\section*{Checkerboard charge order in the half-filled Holstein model}

\subsection*{1. Model and conventions}

Premises: a bipartite lattice of $N$ sites with periodic boundaries and even side length $L>2$. It is the square lattice unless the cubic one is named. The sign $s_i=\pm1$ distinguishes the two sublattices. Each site carries one orbital with two spin states and one oscillator:
\begin{equation}
H=-t\sum_{\langle ij\rangle\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.}\right)+\hbar\omega_0\sum_i b_i^\dagger b_i+g\sum_i(b_i+b_i^\dagger)(n_i-1).
\label{eq:H}
\end{equation}
Here $n_i=n_{i\uparrow}+n_{i\downarrow}$, each bond $\langle ij\rangle$ is counted once, $t>0$, and the zero-point energy is dropped. The chemical potential is zero, which gives half filling by particle-hole symmetry. Define
\begin{equation}
U=\frac{2g^2}{\hbar\omega_0}.
\label{eq:U}
\end{equation}
Both limits of $\omega_0$ below are taken at fixed $U$ and $t$.

\subsection*{2. Adiabatic limit: the checkerboard has the lowest energy}

For $\omega_0\to0$ the oscillators are classical and static. Replace $b_i$ by a real number $\beta_i$ and let $\phi_i=2g\beta_i$ be the on-site potential. The elastic energy per site is
\begin{equation}
\hbar\omega_0\beta_i^2=\frac{\hbar\omega_0\phi_i^2}{4g^2}=\frac{\phi_i^2}{2U}.
\end{equation}
Let $K$ be the hopping matrix, $\phi$ the diagonal matrix of the $\phi_i$, and $\lambda$ the eigenvalues of $K+\phi$. At zero temperature the negative levels are filled for both spins. The electronic energy, with the term $-\sum_i\phi_i$ from $n_i-1$, is
\begin{equation}
2\sum_{\lambda<0}\lambda-\sum_i\phi_i=\sum_\lambda(\lambda-|\lambda|)-\operatorname{Tr}(K+\phi)=-\operatorname{Tr}|K+\phi|,
\end{equation}
because $\operatorname{Tr}K=0$. The total energy is
\begin{equation}
E[\phi]=\sum_i\frac{\phi_i^2}{2U}-\operatorname{Tr}|K+\phi|.
\label{eq:E}
\end{equation}

A lower bound on $E$ follows in two steps.

\emph{Step 1.} With $S=\operatorname{diag}(s_i)$, $SKS=-K$ and $S\phi S=\phi$, so $\operatorname{Tr}|K+\phi|=\operatorname{Tr}|K-\phi|$. The map $A\mapsto\operatorname{Tr}\sqrt A$ is concave on positive semidefinite matrices. Averaging $(K+\phi)^2$ and $(K-\phi)^2$ removes the cross terms:
\begin{equation}
\operatorname{Tr}|K+\phi|\le\operatorname{Tr}\sqrt{K^2+\phi^2}.
\end{equation}

\emph{Step 2.} The right side is concave in the numbers $\phi_i^2$ and unchanged when they are translated. Averaging over all translations replaces each $\phi_i^2$ by the mean $\Delta^2=N^{-1}\sum_i\phi_i^2$:
\begin{equation}
\operatorname{Tr}|K+\phi|\le\operatorname{Tr}\sqrt{K^2+\Delta^2}.
\label{eq:bound}
\end{equation}

For $\phi_i=s_i\Delta$, $K\phi+\phi K=0$ and $(K+\phi)^2=K^2+\Delta^2$, so \eqref{eq:bound} is an equality. At given elastic energy no static distortion lies below the checkerboard. Its spectrum is symmetric and, for $\Delta>0$, gapped, so it holds $N$ electrons and is also a minimum at fixed half filling.

\subsection*{3. Gap equation}

Let $\varepsilon_k$ be the eigenvalues of $K$, $k$ run over the full Brillouin zone, and $E_k=\sqrt{\varepsilon_k^2+\Delta^2}$. The energy per site is
\begin{equation}
e(\Delta)=\frac{\Delta^2}{2U}-\frac1N\sum_kE_k,
\qquad
e'(\Delta)=\Delta\left(\frac1U-\frac1N\sum_k\frac1{E_k}\right).
\label{eq:e}
\end{equation}
A stationary point with $\Delta>0$ obeys
\begin{equation}
1=2U\,\frac1N\sum_k\frac1{2E_k}.
\label{eq:gap}
\end{equation}
For $N\to\infty$ on the square lattice the average of $1/E_k$ falls monotonically from infinity at $\Delta\to0$ (section 4) to zero at $\Delta\to\infty$. Hence \eqref{eq:gap} has one positive solution for every $U>0$. Since $e'$ is negative below it and positive above it, this solution is the minimum.

\subsection*{4. Weak coupling: the van Hove logarithm}

On the square lattice, with unit lattice constant, $a=(k_x+k_y)/2$ and $b=(k_x-k_y)/2$,
\begin{equation}
\varepsilon_k=-2t(\cos k_x+\cos k_y)=-4t\cos a\cos b.
\end{equation}
The map $(a,b)\mapsto(a+b,a-b)$ carries the uniform measure on the torus to itself, so $a$ and $b$ may be averaged independently. The variable $|\cos a|$ has the density $(2/\pi)(1-c^2)^{-1/2}$ on $0<c<1$. The product $y=|\cos a\cos b|$ therefore has the density
\begin{equation}
p(y)=\frac4{\pi^2}\int_y^1\frac{dc}{\sqrt{(1-c^2)(c^2-y^2)}}\;\longrightarrow\;\frac4{\pi^2}\ln\frac4y\qquad(y\to0).
\label{eq:vH}
\end{equation}
For the limit, note that $c\to y/c$ maps the integral over $(y,\sqrt y)$ onto that over $(\sqrt y,1)$. On the latter $\sqrt{c^2-y^2}\to c$ uniformly in relative terms, which leaves $2\operatorname{arsech}\sqrt y\to2\ln(2/\sqrt y)$. This is the van Hove logarithm of the density of states at half filling.

Set $\delta=\Delta/4t$ and
\begin{equation}
S(\delta)=\left\langle\frac1{\sqrt{\cos^2a\cos^2b+\delta^2}}\right\rangle,
\qquad
\frac1N\sum_k\frac1{E_k}=\frac{S(\delta)}{4t}.
\end{equation}
Its behaviour at small $\delta$ follows from the Mellin transform. For $0<s<1$ two standard integrals are needed:
\begin{equation}
\int_0^\infty\frac{\delta^{s-1}d\delta}{\sqrt{y^2+\delta^2}}=y^{s-1}\,\frac{\Gamma(\frac s2)\Gamma(\frac{1-s}2)}{2\sqrt\pi},
\qquad
\langle|\cos a|^{s-1}\rangle=\frac{\Gamma(\frac s2)}{\sqrt\pi\,\Gamma(\frac{1+s}2)}.
\end{equation}
All integrands are positive, so the order of integration may be exchanged:
\begin{equation}
M(s)=\int_0^\infty\delta^{s-1}S(\delta)\,d\delta=\frac{\Gamma(\frac s2)^3\,\Gamma(\frac{1-s}2)}{2\pi^{3/2}\,\Gamma(\frac{1+s}2)^2}.
\end{equation}
Near $s=0$ write $\Gamma(s/2)=(2/s)\Gamma(1+s/2)$ and use, with Euler's constant $\gamma$,
\begin{align}
\ln\Gamma(1+z)&=-\gamma z+\tfrac{\pi^2}{12}z^2+O(z^3),\\
\ln\Gamma(\tfrac12+z)&=\tfrac12\ln\pi-(\gamma+2\ln2)z+\tfrac{\pi^2}4z^2+O(z^3).
\end{align}
With $z=\pm s/2$, the terms in $\gamma$ cancel. The quadratic terms sum to $\pi^2s^2(\frac1{16}+\frac1{16}-\frac18)=0$. Thus
\begin{equation}
M(s)=\frac4{\pi^2s^3}\exp\left[3s\ln2+O(s^3)\right].
\end{equation}

The inverse transform is the integral of $M(s)\delta^{-s}/2\pi i$ along a vertical line in $0<\operatorname{Re}s<1$. $M$ decays exponentially along vertical lines, so the line may be moved to $\operatorname{Re}s=-1$. This crosses the pole at $s=0$ and leaves a remainder $O(\delta)$. The residue is $4/\pi^2$ times the coefficient of $s^2$ in $\exp[s\ln(8/\delta)]$:
\begin{equation}
S(\delta)=\frac2{\pi^2}\ln^2\frac8\delta+O(\delta).
\label{eq:S}
\end{equation}
Insert this into \eqref{eq:gap}, that is, $1/U=S/4t$:
\begin{equation}
\ln^2\frac{32t}\Delta=\frac{2\pi^2t}U+O(\Delta/t).
\end{equation}
For $U/t\to0$ the solution has $\Delta/t\to0$. Taking the positive root gives
\begin{equation}
\boxed{\;\Delta\simeq32\,t\,\exp\left(-2\pi\sqrt{\frac t{2U}}\right)\;}
\qquad(\omega_0\to0,\ T=0,\ U\ll t),
\label{eq:weak}
\end{equation}
where the ratio of the two sides tends to one. The square root in the exponent comes from two logarithms: one from the gap integral, one from \eqref{eq:vH}.

\subsection*{5. Strong coupling: frozen bipolarons}

Keep $\omega_0\to0$ and take $U\gg t$. At $t=0$, \eqref{eq:E} gives $\phi_i^2/2U-|\phi_i|$ per site. The minima lie at $\phi_i=\pm U$ with energy $-U/2$. The site is doubly occupied for $\phi_i=-U$ and empty for $\phi_i=+U$. With
\begin{equation}
\sigma_i=n_i-1=\pm1,\qquad\phi_i=-U\sigma_i,
\end{equation}
there are $2^N$ degenerate configurations of static pairs.

Hopping lifts the degeneracy. On a bond with unlike $\sigma$, an electron can hop from a level at $-U$ to one at $+U$. The lattice stays fixed during the hop, so the cost is $2U$. Two spins contribute:
\begin{equation}
\delta E_{\text{unlike}}=-2\,\frac{t^2}{2U}=-\frac{t^2}U,\qquad\delta E_{\text{like}}=0.
\label{eq:bond}
\end{equation}
A like bond joins two filled or two empty levels and has no such process. Second-order contributions add over bonds. Odd orders in $t$ vanish because $\operatorname{Tr}|\phi+K|=\operatorname{Tr}|\phi-K|$. The relaxation of $\phi$ is a shift of order $t^2/U$ in a well of curvature $1/U$, which changes the energy at order $t^4/U^3$.

The number of unlike bonds is $\sum_{\langle ij\rangle}(1-\sigma_i\sigma_j)/2$. Therefore
\begin{equation}
\boxed{\;E=\text{const}+J\sum_{\langle ij\rangle}\sigma_i\sigma_j,\qquad J=\frac{t^2}{2U}\;}
\label{eq:J}
\end{equation}

\emph{Check against section 3.} For coordination number $z$, $N^{-1}\sum_k\varepsilon_k^2=zt^2$. Expanding \eqref{eq:e} at $\Delta\simeq U$ gives $e\simeq-U/2-zt^2/2U$. The checkerboard has $z/2$ unlike bonds per site, and \eqref{eq:bond} gives the same energy.

The checkerboard amplitude $\Delta/t$ that solves \eqref{eq:gap} on the infinite square lattice is plotted against $U/t$ for $\omega_0\to0$ and $T=0$, together with the weak-coupling form \eqref{eq:weak} and the strong-coupling limit $\Delta=U$. The solution follows the weak-coupling form at small $U/t$ and approaches $\Delta=U$ at large $U/t$, where the weak-coupling form falls below it.

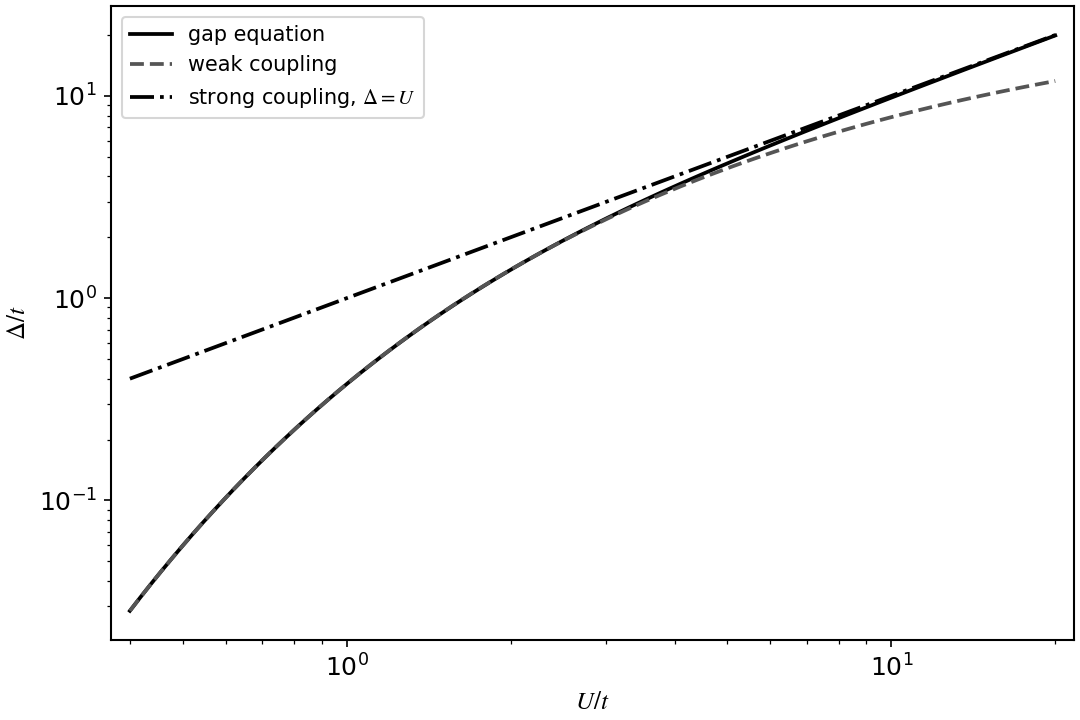

\emph{Temperature.} Let $U/t\to\infty$ at fixed $k_BT/J$. Then $k_BT/U\to0$. The thermal width of $\phi_i$ about $\pm U$ is $\sqrt{Uk_BT}$, which is small against $U$, and both wells have the same curvature. The lattice integrals then give the same factor for every $\{\sigma_i\}$, and electronic excitations are frozen out. The Ising model \eqref{eq:J} remains. It has no field because the chemical potential is zero.

Reversing $\sigma_i$ on one sublattice turns \eqref{eq:J} into the ferromagnetic Ising model with the same $J$. Onsager's condition for the square lattice is $\sinh(2J/k_BT_c)=1$, so
\begin{equation}
k_BT_c=\frac{2J}{\ln(1+\sqrt2)}.
\label{eq:Tc}
\end{equation}
The factor is 2.27, hence $k_BT_c\simeq$ 2.27 $J$.

\subsection*{6. Infinite phonon frequency}

Now let $\omega_0\to\infty$ at fixed $U$ and $T$. Put $\alpha=g/\hbar\omega_0$ and transform \eqref{eq:H} with $e^R$, $R=\alpha\sum_i(n_i-1)(b_i^\dagger-b_i)$:
\begin{equation}
b_i\to b_i-\alpha(n_i-1),\qquad c_{i\sigma}\to c_{i\sigma}X_i,\qquad X_i=e^{\alpha(b_i-b_i^\dagger)}.
\end{equation}
The terms linear in $b_i+b_i^\dagger$ cancel, leaving $-(g^2/\hbar\omega_0)(n_i-1)^2=-(U/2)(n_i-1)^2$ on each site. Since $\alpha^2=U/2\hbar\omega_0\to0$, each $X_i\to1$ on states of bounded phonon number, and the phonons stay in their ground state. What remains is the attractive Hubbard model
\begin{equation}
H_\infty=-t\sum_{\langle ij\rangle\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.}\right)-\frac U2\sum_i(n_i-1)^2,
\end{equation}
where $-\frac U2(n_i-1)^2=-Un_{i\uparrow}n_{i\downarrow}+\frac U2(n_i-1)$.

Define the pseudospin
\begin{equation}
\eta_i^z=\tfrac12(n_i-1),\qquad\eta_i^+=s_ic^\dagger_{i\uparrow}c^\dagger_{i\downarrow},\qquad\eta^{z,+}=\sum_i\eta_i^{z,+}.
\end{equation}
The commutator of $\eta^+$ with the hopping gives, on each bond, pair terms with the factor $s_i+s_j=0$. The interaction commutes with $\eta^+$ because $(n_i-1)^2=1$ on both empty and doubly occupied sites. So $H_\infty$ has a pseudospin SU(2) symmetry.

A rotation by $\pi/2$ turns the staggered charge into the uniform pair field:
\begin{equation}
\sum_is_i\eta_i^z\;\longrightarrow\;\sum_is_i\eta_i^x=\tfrac12\sum_i\left(c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}+\text{h.c.}\right).
\end{equation}
Charge order and $s$-wave pairing are therefore degenerate. Staggered charge order would break a continuous symmetry. In two dimensions with nearest-neighbour hopping the Mermin--Wagner theorem forbids this at every $T>0$, so $T_c=0$ for charge order on the square lattice.

\subsection*{7. Illustration: breathing order on a cubic lattice}

Consider a model of breathing order in BaBiO$_3$. Each Bi site of a simple cubic lattice carries one orbital and one independent classical breathing coordinate of its oxygen neighbours. Equation \eqref{eq:J} was derived bond by bond and holds on this bipartite lattice too. The given critical constant of the simple cubic Ising model replaces the square-lattice factor in \eqref{eq:Tc}: $k_BT_c=$ 4.51 $J$.

Take an assumed hopping $t=$ 0.1 eV and an assumed attraction $U=$ 1.5 eV, so that $t/U=$ 0.0667. Then
\begin{itemize}
\item the cost of the virtual hop is $2U=$ 3.00 eV;
\item the Ising coupling is $J=t^2/2U=$ 3.33 meV;
\item the ordering energy is $k_BT_c=$ 15.0 meV, which is $T_c=$ 174 K.
\end{itemize}
The ratio $k_BT_c/U$ is 0.010, consistent with the premise $k_BT\ll U$. This $T_c$ belongs to the model with the assumed $t$ and $U$.